\section*{Return flow in a heated horizontal channel}

\subsection*{Problem}

Nitrogen flows through a wide-bore hydride vapour phase epitaxy tube. Model the tube as a channel without side walls, between horizontal plates at $z=0$ and $z=h=80\,\mathrm{mm}$. The gas moves along $+x$ with mean velocity $v=2\,\mathrm{cm\,s^{-1}}$ at pressure $p_0=100\,\mathrm{kPa}$. Both plates have the temperature $T_0+Ax$, with $T_0=1200\,\mathrm{K}$ and $A=100\,\mathrm{K\,m^{-1}}$. Gravity, $g=9.81\,\mathrm{m\,s^{-2}}$, points along $-z$.

Treat the gas as ideal, with molecular mass $m=28\,\mathrm{amu}$ and an assumed model viscosity $\mu=4.50 \times 10^{-5}\,\mathrm{Pa\,s}$. Take the flow to be steady, laminar, two-dimensional and fully developed, with no slip at the plates and no viscous or compression heating. Use the Boussinesq approximation: all properties are constants evaluated at $T_0$ and $p_0$, except that the density in the gravity term is $\rho_0[1-\beta(T-T_0)]$, where $\beta$ is the thermal expansion coefficient and $\beta|T-T_0|\ll1$ is a premise.

\begin{enumerate}
\item[(a)] Derive the velocity profile and the condition for return flow.
\item[(b)] Decide whether the gas flows backwards anywhere. If so, find the thickness of that layer and the flow it carries.
\item[(c)] Find the mean velocity that removes the return flow. Then find the pressure, and separately the height, that remove it at fixed mass flow per unit width.
\end{enumerate}

\subsection*{Solution}

\paragraph{Step 1: the balances.}
Developed flow means an axial velocity $u(z)$, no vertical velocity, and a temperature $T=T_0+Ax+\theta(z)$. The inertial terms then vanish, and the momentum balances are
\begin{equation}
\frac{\partial p}{\partial x}=\mu\frac{d^2u}{dz^2},
\qquad
\frac{\partial p}{\partial z}=-\rho_0 g\,[1-\beta(Ax+\theta)].
\label{eq:mom}
\end{equation}
With thermal diffusivity $\kappa$, the energy balance is $\kappa\,d^2\theta/dz^2=Au$. It contains no $x$, so two integrations with $\theta(0)=\theta(h)=0$ give a temperature of the assumed form once $u$ is known.

\emph{Predict before reading on: when the pressure is eliminated, does $\theta$ remain in the equation for $u$?}

Differentiate the first of equations (\ref{eq:mom}) with respect to $z$ and the second with respect to $x$. Since $\theta$ is independent of $x$, it drops out. Equating the mixed derivatives gives, with $\nu=\mu/\rho_0$,
\begin{equation}
\frac{\partial^2p}{\partial x\,\partial z}=\rho_0 g\beta A,
\qquad
\nu\frac{d^3u}{dz^3}=g\beta A.
\label{eq:third}
\end{equation}

\paragraph{Step 2: the profile.}
Put $s=z/h$ and $u=vf(s)$. Equation (\ref{eq:third}) becomes
\begin{equation}
f'''=G,\qquad G=\frac{g\beta Ah^3}{\nu v}.
\label{eq:G}
\end{equation}

\emph{Predict: which three conditions fix the integration constants?}

No slip supplies $f(0)=f(1)=0$, and the mean velocity supplies $\int_0^1f\,ds=1$. The first condition leaves $f=c_1s+c_2s^2+Gs^3/6$. The other two require
\begin{equation}
c_1+c_2=-\frac{G}{6},\qquad \frac{c_1}{2}+\frac{c_2}{3}=1-\frac{G}{24},
\end{equation}
so $c_1=6+G/12$ and $c_2=-6-G/4$. Factorising,
\begin{equation}
u=v\,s(1-s)\left[6+\frac{G}{12}(1-2s)\right].
\label{eq:u}
\end{equation}
The first term is the parabola of forced flow. The second, due to buoyancy, is antisymmetric about mid-height and carries no net flow.

\paragraph{Step 3: the threshold.}
\emph{Predict: if the gas is hotter downstream, does it reverse at the floor or at the ceiling?}

Between the plates $s(1-s)>0$, so $u$ has the sign of the bracket in (\ref{eq:u}). The bracket is linear in $s$, running from $6+G/12$ at the floor to $6-G/12$ at the ceiling. Return flow therefore occurs when
\begin{equation}
|G|=\frac{g\beta|A|h^3}{\nu v}>72.
\label{eq:crit}
\end{equation}
It lies at the ceiling for $A>0$ and at the floor for $A<0$. At $|G|=72$ the shear stress on that wall vanishes. This answers (a).

\paragraph{Step 4: the numbers.}
For an ideal gas $\beta=1/T_0$, and
\begin{equation}
\rho_0=\frac{p_0m}{k_BT_0}=0.281\,\mathrm{kg\,m^{-3}},
\qquad
\nu=\frac{\mu}{\rho_0}=1.60 \times 10^{-4}\,\mathrm{m^2\,s^{-1}}.
\end{equation}
Hence
\begin{equation}
G=\frac{(9.81\,\mathrm{m\,s^{-2}})(100\,\mathrm{K\,m^{-1}})(0.0800\,\mathrm{m})^3}
{(1200\,\mathrm{K})(1.60 \times 10^{-4}\,\mathrm{m^2\,s^{-1}})(0.0200\,\mathrm{m\,s^{-1}})}=131.
\end{equation}
The units cancel, and $G>72$: the model gas flows backwards along the ceiling.

\emph{Predict: can a larger gradient make this layer fill more than half the channel?}

The bracket in (\ref{eq:u}) vanishes at $s_0=1/2+36/G$. The layer occupies the fraction
\begin{equation}
\delta=1-s_0=\frac12-\frac{36}{G},
\end{equation}
which stays below one half for every finite $G>72$. Here $\delta=0.224$, a thickness $\delta h=17.9\,\mathrm{mm}$.

With $t=1-s$, equation (\ref{eq:u}) reads $u=-(vG/6)\,t(1-t)(\delta-t)$. The backward volume flow per unit width, $q_r$, follows by integration:
\begin{equation}
\frac{q_r}{vh}=\frac{G}{6}\int_0^\delta t(1-t)(\delta-t)\,dt=\frac{G\,\delta^3(2-\delta)}{72}=0.0363.
\end{equation}
The net flow is $vh=16\,\mathrm{cm^2\,s^{-1}}$, so $q_r=0.580\,\mathrm{cm^2\,s^{-1}}$. This answers (b).

The plot below shows the profile $u(z)$ for forced flow ($G=0$), at the threshold ($G=72$) and for this channel ($G=131$), with $v=2\,\mathrm{cm\,s^{-1}}$ and $h=80\,\mathrm{mm}$ held fixed and only the gradient $A$ changed. As $G$ grows, buoyancy moves the velocity maximum towards the floor, and at the threshold the profile meets the ceiling with zero slope. In this channel $u$ is negative between $z=s_0h=62.1\,\mathrm{mm}$ and the ceiling, while faster flow in the lower half keeps the net flow the same.

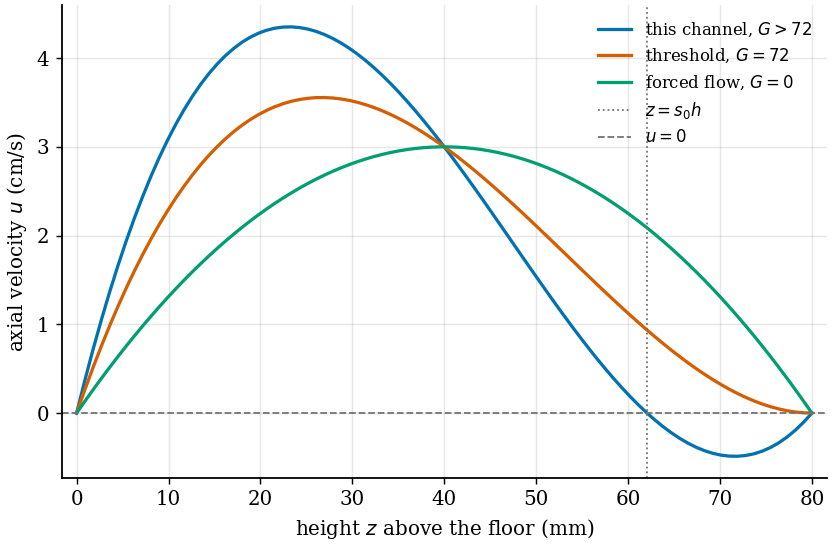

\paragraph{Step 5: removing the return flow.}
At fixed pressure and height $G\propto1/v$, so by (\ref{eq:crit}) the mean velocity must be at least
\begin{equation}
v_c=v\,\frac{G}{72}=3.63\,\mathrm{cm\,s^{-1}}.
\end{equation}

\emph{Predict: at fixed mass flow, does halving the pressure divide $G$ by two or by four?}

Insert the mass flow per unit width, $j=\rho_0vh$, into (\ref{eq:G}):
\begin{equation}
G=\frac{g\beta A\rho_0^2h^4}{\mu j}.
\end{equation}
With $T_0$, $A$, $\mu$ and $j$ fixed, $G\propto p_0^2h^4$. Halving the pressure doubles both $\nu$ and $v$, and divides $G$ by four. The threshold is reached by changing either the pressure or the height to
\begin{equation}
p_c=p_0\left(\frac{72}{G}\right)^{1/2}=74.3\,\mathrm{kPa},
\qquad
h_c=h\left(\frac{72}{G}\right)^{1/4}=68.9\,\mathrm{mm}.
\end{equation}
At or below either value, the developed flow of the model channel has no backward layer. This answers (c).